## Premises and conventions

A memory cell holds one storage node at the supply voltage $V_{dd}$. A particle strike removes charge from this node, and a p-channel transistor restores it. All charges, currents and threshold voltages are written as positive magnitudes. The critical charge $Q_c$ is the smallest collected charge that flips the cell. The derivation rests on these premises.

1. **Node.** The node has a constant capacitance $C$. Its voltage drop below the supply is $u=V_{dd}-V$. The cell flips if $u$ reaches the trip drop $V_{trip}$, and recovers otherwise. The product $CV_{trip}$ may depend on $V_{dd}$ but not on the temperature $T$.
2. **Strike.** The collected charge $Q$ leaves the node as a rectangular current pulse of height $Q/\tau$. The duration $\tau$ depends on neither $T$ nor $V_{dd}$.
3. **Restoring transistor.** Its gate stays fully driven until the trip point is reached. Its characteristic is replaced by a step: it delivers the saturated drive current $I_D$ whenever $u>0$, and at $u=0$ it supplies whatever the strike draws, up to $I_D$. The triode part of the characteristic is thereby replaced by the saturation value.
4. **Drive current.** With mobility proportional to $T^{-m}$,

$$I_D(T,V_{dd})=K_0\left(\frac{T}{T_0}\right)^{-m}V_{ov}^{\,n},\qquad V_{ov}=V_{dd}-V_t(T)>0 .$$

Here $T_0$ is a reference temperature, $K_0>0$ is the drive coefficient at $T_0$, and $m$ and $n$ are positive constants. A long-channel transistor with square-law drive has $n=2$.

5. **Threshold.** The threshold falls linearly on heating and does not depend on $V_{dd}$:

$$V_t(T)=V_{t0}-\kappa\,(T-T_0),\qquad \kappa>0 .$$

The temperature $T$ is absolute, and temperature derivatives are taken at fixed $V_{dd}$.

## Critical charge from the charge balance

Let the pulse start at time $t=0$, when $u=0$. If $Q/\tau\le I_D$, the transistor supplies the whole strike current. The drop stays at zero and the cell does not flip.

If $Q/\tau>I_D$, the difference of the two currents discharges the node:

$$C\frac{du}{dt}=\frac{Q}{\tau}-I_D,\qquad 0<t<\tau .$$

The right side is constant and positive, so $u$ grows linearly and at the end of the pulse equals

$$u(\tau)=\frac{Q-I_D\tau}{C}.$$

If the cell has not tripped by then, the strike current is zero from that moment on and $C\,du/dt=-I_D<0$, so the drop shrinks. The largest drop is therefore $u(\tau)$, and the cell flips if $u(\tau)\ge V_{trip}$. The smallest charge that meets this condition is

$$Q_c=CV_{trip}+I_D(T,V_{dd})\,\tau .$$

The first term is the charge that moves the node to its trip point. The second is the charge that the transistor returns during the pulse. By premises 1 and 2, temperature enters $Q_c$ through $I_D$ alone.

## Temperature derivative

The logarithm of the drive current is

$$\ln I_D=\text{const}-m\ln T+n\ln V_{ov}.$$

At fixed supply, premise 5 gives $\partial V_{ov}/\partial T=-dV_t/dT=\kappa$. Differentiation then yields

$$\frac{1}{I_D}\frac{\partial I_D}{\partial T}=-\frac{m}{T}+\frac{n\kappa}{V_{ov}} .$$

The first term is the loss of mobility, and the second is the gain in overdrive. Since $CV_{trip}$ and $\tau$ do not vary with temperature,

$$\frac{\partial Q_c}{\partial T}=\tau I_D\left(\frac{n\kappa}{V_{ov}}-\frac{m}{T}\right)
=\tau I_D\,\frac{m}{T\,V_{ov}}\left(V^*-V_{ov}\right),\qquad V^*=\frac{n\kappa T}{m}.$$

The factor in front of the last bracket is positive, so the bracket alone sets the sign:

- for $V_{ov}=V^*$, the critical charge is stationary in temperature;
- for $V_{ov}>V^*$, it falls on heating;
- for $V_{ov}<V^*$, it rises on heating.

The stationary overdrive contains neither $C$, $V_{trip}$, $\tau$ nor $K_0$. These quantities do affect the size of the response. Let $f=I_D\tau/Q_c$ be the share of the critical charge that the transistor returns. Multiplying the derivative by $T/Q_c$ gives the relative sensitivity

$$S=\frac{T}{Q_c}\frac{\partial Q_c}{\partial T}=f\,m\left(\frac{V^*}{V_{ov}}-1\right).$$

A larger fixed charge $CV_{trip}$ lowers $f$ and hence the magnitude of $S$, but leaves the zero of $S$ in place.

## The supply voltage

Setting $V_{dd}-V_t(T)=V^*$ gives the supply voltage at which $Q_c$ is stationary at temperature $T$:

$$V_{dd}^*(T)=V_t(T)+\frac{n\kappa T}{m}.$$

Define $V_a=V_{t0}+\kappa T_0$, the value of the linear threshold law continued to $T=0$. Then $V_t(T)=V_a-\kappa T$, and

$$V_{dd}^*(T)=V_a+\left(\frac{n}{m}-1\right)\kappa T .$$

Because $V_t$ does not depend on the supply, $V_{dd}>V_{dd}^*(T)$ is equivalent to $V_{ov}>V^*$. At a given temperature, a supply above $V_{dd}^*$ makes the critical charge fall on heating, and a supply below it makes the critical charge rise.

The stationary supply itself moves with temperature at the rate $(n/m-1)\kappa$. Insensitivity at one temperature is thus a local property unless $n=m$.

## Behaviour over a temperature interval

Now hold the supply fixed and vary $T$ within the range where the premises apply. With $V_{ov}=V_{dd}-V_a+\kappa T$, the bracket that sets the sign becomes

$$V^*-V_{ov}=\left(\frac{n}{m}-1\right)\kappa T-(V_{dd}-V_a).$$

It is linear in $T$. For $n\ne m$ it vanishes at

$$T_s=\frac{m\,(V_{dd}-V_a)}{(n-m)\,\kappa},$$

which is a possible temperature if it is positive. Three cases follow.

**Case $n>m$.** The bracket increases with $T$. If $V_{dd}>V_a$, then $Q_c$ falls below $T_s$ and rises above it, so $T_s$ marks a minimum. If $V_{dd}\le V_a$, the bracket is positive at every $T>0$, and $Q_c$ rises throughout the range.

**Case $n<m$.** The bracket decreases with $T$. If $V_{dd}<V_a$, then $T_s$ marks a maximum. If $V_{dd}\ge V_a$, the critical charge falls throughout the range.

**Case $n=m$.** At $V_{dd}=V_a$ the overdrive is $\kappa T$, and the powers of temperature cancel:

$$I_D=K_0\left(\frac{T}{T_0}\right)^{-m}(\kappa T)^m=K_0(\kappa T_0)^m .$$

The critical charge is then the same at every temperature in the range.

The curvature at a stationary point follows from a second differentiation. Write $g=n\kappa/V_{ov}-m/T$, so that $\partial Q_c/\partial T=\tau I_D\,g$. The product rule gives

$$\frac{\partial^2Q_c}{\partial T^2}=\tau\frac{\partial I_D}{\partial T}\,g+\tau I_D\left(\frac{m}{T^2}-\frac{n\kappa^2}{V_{ov}^2}\right).$$

At the stationary point $g=0$ and $V_{ov}=n\kappa T/m$, hence $n\kappa^2/V_{ov}^2=m^2/(nT^2)$ and

$$\frac{\partial^2Q_c}{\partial T^2}=\tau I_D\,\frac{m\,(n-m)}{n\,T^2}.$$

For a small temperature change $\delta$ about this point, Taylor's theorem gives

$$Q_c(T+\delta)-Q_c(T)=\frac{\tau I_D}{2}\,\frac{m\,(n-m)}{n}\left(\frac{\delta}{T}\right)^2+O(\delta^3).$$

The sign of the quadratic term agrees with the minimum for $n>m$ and the maximum for $n<m$.

## Numerical illustration: a long-channel cell

Consider a model cell with square-law drive, $n=2$, to be made insensitive at $T=$ 350 K. The reference temperature is $T_0=$ 300 K. The following parameters are assumed:

- mobility exponent $m=$ 1.5;
- threshold $V_{t0}=$ 0.6 V at $T_0$, falling at $\kappa=$ 1 mV/K;
- drive coefficient $K_0=$ 0.1 mA/V²;
- node capacitance $C=$ 2 fF and pulse duration $\tau=$ 50 ps;
- trip drop $V_{trip}=V_{dd}/2$ at every temperature.

At 350 K the threshold is 0.550 V. The stationary overdrive is $V^*=2\kappa T/m=$ 0.467 V, and the required supply is

$$V_{dd}^*=V_t+V^*=1.017\ \text{V}.$$

This supply shifts with the chosen temperature by $(2/m-1)\kappa=$ 0.333 mV/K. At $V_{dd}^*$ and 350 K, the node term $CV_{trip}$ is 1.02 fC and the restoring term $I_D\tau$ is 0.864 fC.

The table gives $Q_c$ at this supply and at supplies 0.2 V lower and higher. The last column is the relative sensitivity $S$ at 350 K.

| $V_{dd}$ (V) | $Q_c$ at 300 K (fC) | $Q_c$ at 350 K (fC) | $Q_c$ at 400 K (fC) | $S$ |
|---|---|---|---|---|
| 0.8167 | 1.0514 | 1.0988 | 1.1423 | 0.289 |
| 1.017 | 1.8847 | 1.8808 | 1.8836 | 0 |
| 1.217 | 3.1181 | 2.9801 | 2.8847 | −0.266 |

In the first row the critical charge rises on heating. This supply lies below $V_a=$ 0.900 V, so the model has no stationary temperature there. In the last row it falls, because the minimum lies at $T_s=$ 950 K, above the tabulated interval. In the middle row the charge passes through its minimum at 350 K.

The critical charge, divided by its value at 350 K, is plotted against temperature for the three supplies of the table, with the other cell parameters held at the values listed above. At the lower supply it rises on heating and at the higher supply it falls, while at $V_{dd}^*=$ 1.017 V the curve is nearly flat over the whole interval.

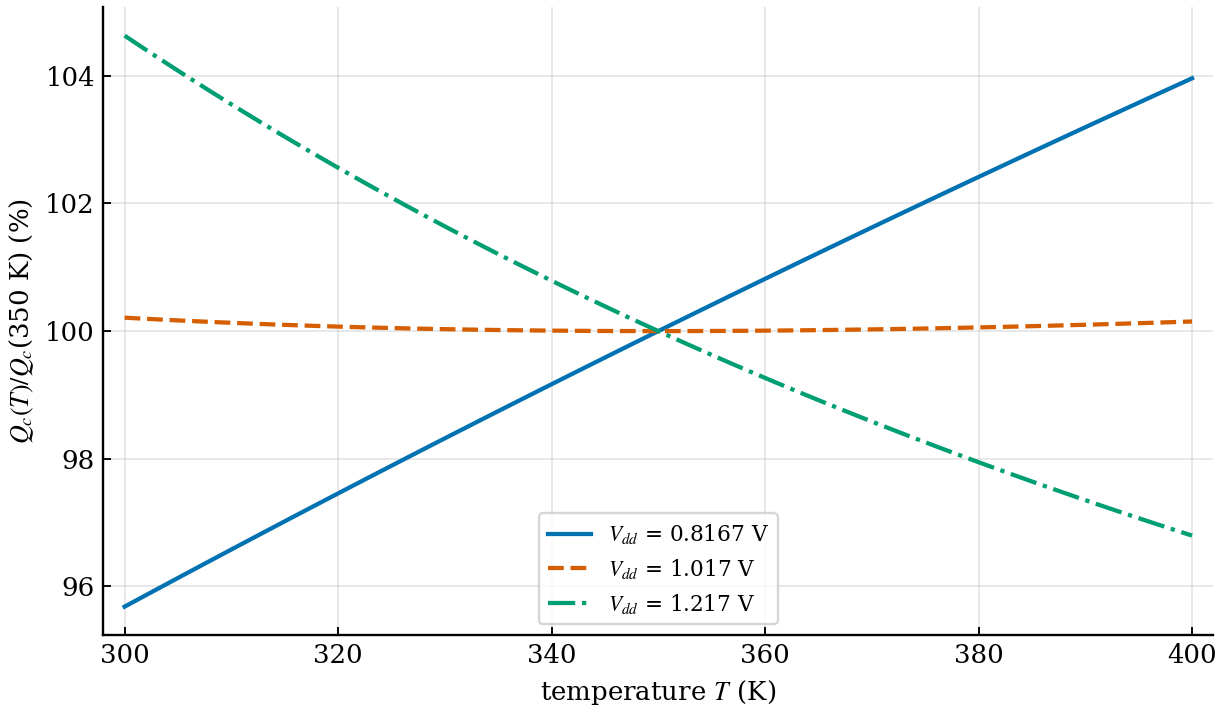

The quadratic term can be compared with the middle row. The two outer temperatures lie at equal distances $\delta=$ 50 K from the minimum, so the cubic terms cancel in the mean of the two increases. That mean is 0.00339 fC, while the quadratic term gives 0.00331 fC. For this model cell, the supply of 1.017 V makes the critical charge stationary at 350 K.